# Moment theorem for the pulse response of an adsorbing packed bed

## Statement

A trace adsorbate is carried through a packed bed of biporous spherical pellets, each made of small adsorbing crystals with macropores between them. Under premises 1–6 below, the mean residence time $\mu$ and the variance $\sigma^2$ added between the planes $z=0$ and $z=L$ are

$$\boxed{\mu=\frac{L}{v}\left[1+\frac{1-\varepsilon}{\varepsilon}K\right]},\qquad K=\varepsilon_p+(1-\varepsilon_p)K_c ,$$

$$\boxed{\frac{\sigma^2}{2\mu^2}\,\frac{L}{v}=\frac{D_L}{v^2}+\frac{\varepsilon}{1-\varepsilon}\,\tau\left[1+\frac{\varepsilon}{(1-\varepsilon)K}\right]^{-2}}$$

with

$$\boxed{\tau=\frac{R_p}{3k_f}+\frac{R_p^2}{15\,\varepsilon_pD_p}+\frac{K-\varepsilon_p}{K}\,\frac{r_c^2}{15\,KD_c}} .$$

The mean contains no rate parameter. The three terms of $\tau$ are the resistances of the external film, the macropores and the crystals, and they add. If $\varepsilon_p/K\to0$, the crystal term tends to $r_c^2/(15KD_c)$.

Both results follow from the response of a diffusing sphere,

$$\Phi(q)=\frac{3(q\coth q-1)}{q^2}.$$

The replacement $s=i\omega$ turns the same function into a frequency response.

## Symbols and conventions

| Symbol | Meaning |
|---|---|
| $\varepsilon,\ \varepsilon_p$ | void fraction of the bed; macropore fraction of a pellet |
| $v$ | interstitial velocity (flow per void cross-section) |
| $D_L$ | axial dispersion coefficient, per void cross-section |
| $R_p,\ r_c$ | radii of pellet and crystal |
| $k_f$ | film mass-transfer coefficient |
| $D_p$ | macropore diffusivity; the flux per pellet cross-section is $-\varepsilon_pD_p\,\partial c_p/\partial R$ |
| $D_c$ | diffusivity in the crystal |
| $K_c$ | slope of the isotherm: amount per crystal volume over amount per gas volume |
| $K$ | total amount per pellet volume over gas concentration, at equilibrium |

All concentrations are excesses over a uniform steady background. The Laplace transform is $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$.

## Premises

1. The system is isothermal and linear, and $v$ and all coefficients are constant. All excesses vanish at $t=0$.
2. The bed fills $z\ge0$ and continues beyond the plane $z=L$. The signal $c(0,t)$ is prescribed, and $c$ stays bounded as $z\to\infty$.
3. Pellets are equal spheres, each surrounded by gas of the local concentration $c(z,t)$.
4. Crystals are equal isotropic spheres, small enough that each sees a single macropore concentration $c_p(R,t)$.
5. The crystal surface is in equilibrium with the macropore gas.
6. The signals at $z=0$ and $z=L$ have positive areas and finite absolute moments up to the second.

With $u$ the total amount per pellet volume and $a$ the concentration in a crystal, the balances are

$$\frac{\partial c}{\partial t}+v\frac{\partial c}{\partial z}-D_L\frac{\partial^2c}{\partial z^2}+\frac{1-\varepsilon}{\varepsilon}\frac{\partial u}{\partial t}=0, \tag{1}$$

$$\varepsilon_p\frac{\partial c_p}{\partial t}+(1-\varepsilon_p)\frac{\partial\bar a}{\partial t}=\frac{\varepsilon_pD_p}{R^2}\frac{\partial}{\partial R}\left(R^2\frac{\partial c_p}{\partial R}\right), \tag{2}$$

$$\frac{\partial a}{\partial t}=\frac{D_c}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial a}{\partial r}\right),\qquad a(r_c,t)=K_cc_p. \tag{3}$$

Here $\bar a$ is the volume mean of $a$ over a crystal. The pellet surface has area-to-volume ratio $3/R_p$, so the film law gives

$$\frac{du}{dt}=\frac{3k_f}{R_p}\left[c-c_p(R_p,t)\right]. \tag{4}$$

## Proof

### Step 1: the crystal

The transform of (3) is $s\tilde a=D_c\nabla^2\tilde a$. Put $x=r/r_c$ and $q_c=r_c\sqrt{s/D_c}$. The substitution $\tilde a=y/x$ reduces the equation to $y''=q_c^2y$. Finiteness at the centre requires $y(0)=0$, so $y\propto\sinh q_cx$. The surface condition then fixes

$$\tilde a=K_c\tilde c_p\,\frac{\sinh q_cx}{x\sinh q_c}.$$

The volume mean is

$$\frac{\bar{\tilde a}}{K_c\tilde c_p}=\frac{3}{\sinh q_c}\int_0^1x\sinh(q_cx)\,dx=\frac{3}{\sinh q_c}\left[\frac{\cosh q_c}{q_c}-\frac{\sinh q_c}{q_c^2}\right]=\Phi(q_c).$$

### Step 2: the pellet

Insert this mean into the transform of (2):

$$\varepsilon_pD_p\nabla^2\tilde c_p=s\,h(s)\,\tilde c_p,\qquad h(s)=\varepsilon_p+(1-\varepsilon_p)K_c\Phi(q_c).$$

Since $h$ does not depend on $R$, this is the equation of Step 1 with the argument

$$q_p^2=\frac{R_p^2\,s\,h}{\varepsilon_pD_p}.$$

The mean of $\tilde c_p$ over the pellet is therefore $\Phi(q_p)\,\tilde c_p(R_p)$. The amount per pellet volume at each radius is $h\tilde c_p$, so

$$\tilde u=h\,\Phi(q_p)\,\tilde c_p(R_p).$$

The transform of (4) is $s\tilde u=(3k_f/R_p)[\tilde c-\tilde c_p(R_p)]$. Eliminate $\tilde c_p(R_p)$ and write $G(s)=\tilde u/\tilde c$:

$$\boxed{\frac1{G(s)}=\frac{sR_p}{3k_f}+\frac1{h(s)\,\Phi(q_p)}}. \tag{5}$$

### Step 3: the resistances add

The power series of the hyperbolic functions give

$$q\cosh q-\sinh q=\frac{q^3}{3}+\frac{q^5}{30}+O(q^7),\qquad q^2\sinh q=q^3+\frac{q^5}{6}+O(q^7).$$

Three times their quotient is

$$\Phi(q)=1+\left(\frac1{10}-\frac16\right)q^2+O(q^4)=1-\frac{q^2}{15}+O(q^4),$$

and its reciprocal is $1/\Phi(q)=1+q^2/15+O(q^4)$.

Apply the first expansion to the crystals. Since $(1-\varepsilon_p)K_c=K-\varepsilon_p$,

$$h=K-(K-\varepsilon_p)\frac{r_c^2s}{15D_c}+O(s^2),\qquad \frac1h=\frac1K+\frac{K-\varepsilon_p}{K^2}\,\frac{r_c^2s}{15D_c}+O(s^2).$$

Apply the second to the pellet. The factor $h$ in $q_p^2$ cancels:

$$\frac1{h\Phi(q_p)}=\frac1h+\frac{q_p^2}{15h}+O(s^2)=\frac1h+\frac{R_p^2s}{15\varepsilon_pD_p}+O(s^2).$$

Equation (5) becomes

$$\frac1{G(s)}=\frac1K+\tau s+O(s^2),\qquad G(s)=K-K^2\tau s+O(s^2), \tag{6}$$

with the $\tau$ of the statement. The resistances add because they enter the reciprocal of $G$ as separate terms of first order in $s$.

### Step 4: the bed

Let $\beta=(1-\varepsilon)/\varepsilon$ and $g(s)=s[1+\beta G(s)]$. The transform of (1) is

$$D_L\frac{d^2\tilde c}{dz^2}-v\frac{d\tilde c}{dz}-g\tilde c=0.$$

Its solutions are $e^{\lambda z}$ with $D_L\lambda^2-v\lambda-g=0$. For real $s>0$, the inequality $q\coth q>1$ makes $\Phi$, $h$, $G$ and $g$ positive. The product of the two roots is $-g/D_L<0$, so one root is positive and one negative. Boundedness keeps the negative one, and $H(s)=\tilde c(L,s)/\tilde c(0,s)$ satisfies

$$\boxed{\ln H(s)=\frac{vL}{2D_L}\left[1-\sqrt{1+\frac{4D_Lg(s)}{v^2}}\right]}. \tag{7}$$

### Step 5: moments from the transform

Let $f(t)$ be the signal at either plane. By premise 6 and dominated convergence, as $s\to0^+$,

$$(-1)^n\frac{d^n\tilde f}{ds^n}\to\int_0^\infty t^nf\,dt\equiv M_n,\qquad n=0,1,2.$$

It follows that

$$-\frac{d\ln\tilde f}{ds}\to\frac{M_1}{M_0},\qquad \frac{d^2\ln\tilde f}{ds^2}\to\frac{M_2}{M_0}-\left(\frac{M_1}{M_0}\right)^2 .$$

These limits are the mean and the variance of the signal. Since $\ln H=\ln\tilde c(L,s)-\ln\tilde c(0,s)$, the outlet value minus the inlet value is

$$\mu=-(\ln H)'(0),\qquad \sigma^2=(\ln H)''(0).$$

The shape of the inlet pulse drops out of both differences.

### Step 6: evaluation

From $1-\sqrt{1+x}=-x/2+x^2/8+O(x^3)$ with $x=4D_Lg/v^2$, equation (7) gives

$$\ln H=-\frac Lv\,g+\frac{LD_L}{v^3}\,g^2+O(g^3).$$

Equation (6) gives $g=(1+\beta K)s-\beta K^2\tau s^2+O(s^3)$. Hence

$$\ln H=-\frac Lv(1+\beta K)s+\left[\frac{LD_L}{v^3}(1+\beta K)^2+\frac Lv\beta K^2\tau\right]s^2+O(s^3).$$

The coefficient of $s$ is $-\mu$, which proves the first boxed result. The coefficient of $s^2$ is $\sigma^2/2$. Divide it by $\mu^2=(L/v)^2(1+\beta K)^2$ and multiply by $L/v$:

$$\frac{\sigma^2}{2\mu^2}\frac Lv=\frac{D_L}{v^2}+\frac{\beta K^2\tau}{(1+\beta K)^2}=\frac{D_L}{v^2}+\frac{\tau}{\beta}\left[1+\frac1{\beta K}\right]^{-2}.$$

With $\beta=(1-\varepsilon)/\varepsilon$ this is the second boxed result. $\blacksquare$

## Frequency response

### The bed

For excesses proportional to $e^{i\omega t}$, each time derivative becomes a factor $i\omega$, so the equations above hold with $s=i\omega$. At small $\omega$ the root used in (7) has real part $-\omega^2\sigma^2/(2L)$ to leading order, which is negative. The other root tends to $v/D_L>0$ and is excluded by boundedness. Thus

$$\ln H(i\omega)=-i\omega\mu-\frac{\omega^2\sigma^2}{2}+O(\omega^3).$$

The mean sets the phase lag of a slow wave, and the variance sets its attenuation.

### Crystals in a volume-modulated cell

Loose crystals of total volume $V_s$ stand in a closed isothermal cell with an ideal, spatially uniform gas. There is no film or macropore resistance. The gas volume and the pressure are

$$V=V_e\left(1-\nu e^{i\omega t}\right),\qquad p=p_e\left(1+\hat p\,e^{i\omega t}\right),$$

with small $\nu>0$ and complex $\hat p$; the physical signals are the real parts. At constant temperature the gas concentration is proportional to $p$. By Step 1, its relative amplitude $\hat p$ produces a mean crystal excess of amplitude $K_c\Phi\,c_e\hat p$, where $c_e$ is the equilibrium gas concentration. Conservation of the total amount gives, to first order,

$$c_eV_e(\hat p-\nu)+V_sK_c\Phi\,c_e\hat p=0.$$

With $\kappa=V_s/V_e$,

$$\frac{\nu}{\hat p}=1+\kappa K_c\,\Phi\!\left(r_c\sqrt{i\omega/D_c}\right)=1+\delta_{\rm in}-i\,\delta_{\rm out}. \tag{8}$$

To separate the parts, let $\eta=\sqrt{2\omega r_c^2/D_c}$, so that $q=(1+i)\eta/2$ and $q^2=i\eta^2/2$. The identity

$$\coth\frac{(1+i)\eta}{2}=\frac{\sinh\eta-i\sin\eta}{\cosh\eta-\cos\eta}$$

gives

$$\delta_{\rm in}=\kappa K_c\,\frac3\eta\,\frac{\sinh\eta-\sin\eta}{\cosh\eta-\cos\eta},$$

$$\delta_{\rm out}=\kappa K_c\left[\frac3\eta\,\frac{\sinh\eta+\sin\eta}{\cosh\eta-\cos\eta}-\frac6{\eta^2}\right].$$

The expansion of $\Phi$ in Step 3 yields the low-frequency limit

$$\frac{\delta_{\rm out}}{\omega\kappa K_c}\to\frac{r_c^2}{15D_c}\equiv t_c\qquad(\omega\to0). \tag{9}$$

The same time $t_c$ enters the bed variance, through the crystal resistance $(K-\varepsilon_p)t_c/K^2$.

## Numerical illustration: n-hexane in silicalite

The system is a model of n-hexane in silicalite. Its results belong to the assumed parameters.

**Cell.** The crystals have an assumed radius $r_c=$ 5000 nm, an assumed diffusivity $D_c=$ 10⁻⁸ cm² s⁻¹ and an assumed isotherm slope $K_c=$ 10⁴. The volume ratio is set to $\kappa=$ 10⁻⁴. Equation (8) gives the pressure amplitude $|\hat p|/\nu=[(1+\delta_{\rm in})^2+\delta_{\rm out}^2]^{-1/2}$ and the phase lead of the pressure over the compression, $\arctan[\delta_{\rm out}/(1+\delta_{\rm in})]$.

| Frequency $\omega/2\pi$ (s⁻¹) | $\delta_{\rm in}$ | $\delta_{\rm out}$ | $\lvert\hat p\rvert/\nu$ | Phase lead (degrees) |
|---|---|---|---|---|
| 0.005 | 0.996 | 0.0521 | 0.501 | 1.49 |
| 0.05 | 0.758 | 0.335 | 0.559 | 10.8 |
| 0.5 | 0.239 | 0.201 | 0.796 | 9.22 |

The first row gives $\delta_{\rm out}/(\omega\kappa K_c)=$ 1.66 s. The limit (9) is $t_c=$ 1.67 s, and the two agree within 1%.

The out-of-phase part $\delta_{\rm out}$ has a single maximum, near $\omega/2\pi=$ 0.074 s⁻¹. It is plotted with $\delta_{\rm in}$ against frequency, with $r_c=$ 5000 nm, $D_c=$ 10⁻⁸ cm² s⁻¹, $K_c=$ 10⁴ and $\kappa=$ 10⁻⁴ held fixed. The in-phase part falls throughout, and at high frequency the two curves draw together as both tend to zero.

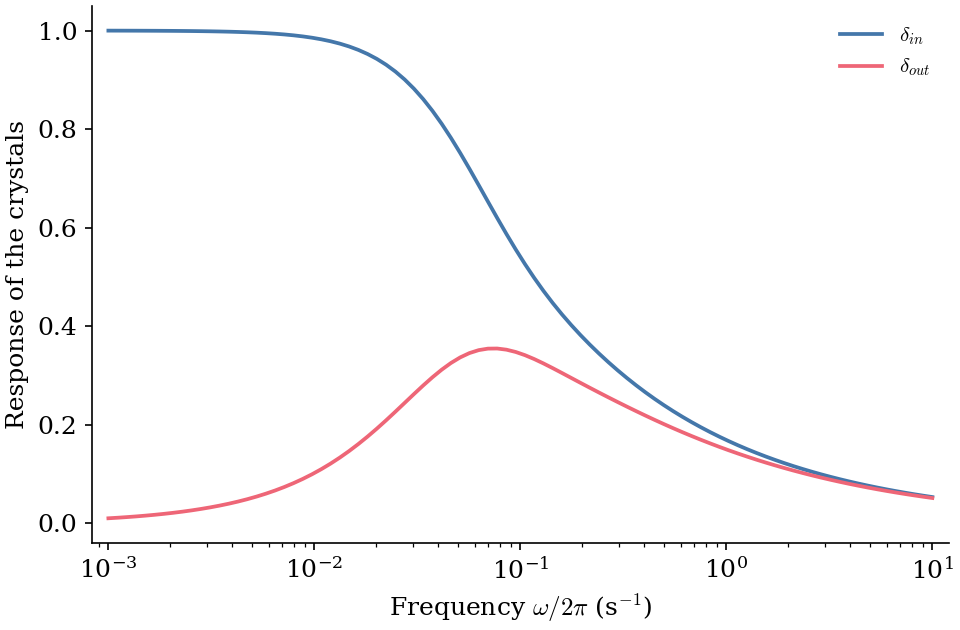

**Bed.** The same crystals, at the same temperature and background concentration, are formed into pellets. The bed has set values $L=$ 2 cm, $v=$ 10 cm s⁻¹ and $R_p=$ 0.01 cm. The remaining parameters are assumed: $\varepsilon=$ 0.4, $\varepsilon_p=$ 0.35, $D_L=$ 0.1 cm² s⁻¹, $k_f=$ 10 cm s⁻¹ and $D_p=$ 0.03 cm² s⁻¹.

The total constant is $K=$ 6500, and the mean is $\mu=$ 1950 s. The contributions to $(\sigma^2/2\mu^2)(L/v)$, each kinetic one including its factor $(\varepsilon/(1-\varepsilon))[1+\varepsilon/((1-\varepsilon)K)]^{-2}$, are:

| Contribution | Value (s) |
|---|---|
| Axial dispersion | 0.00100 |
| Film | 2.22 × 10⁻⁴ |
| Macropores | 4.23 × 10⁻⁴ |
| Crystals | 1.71 × 10⁻⁴ |
| Sum | 0.00182 |

The sum gives a standard deviation $\sigma=\mu\sqrt{2(v/L)\times\text{sum}}=$ 263 s. A second difference of the full $\ln H(s)$ from (5) and (7), taken at small $s$, gives 263 s, in agreement within 1%.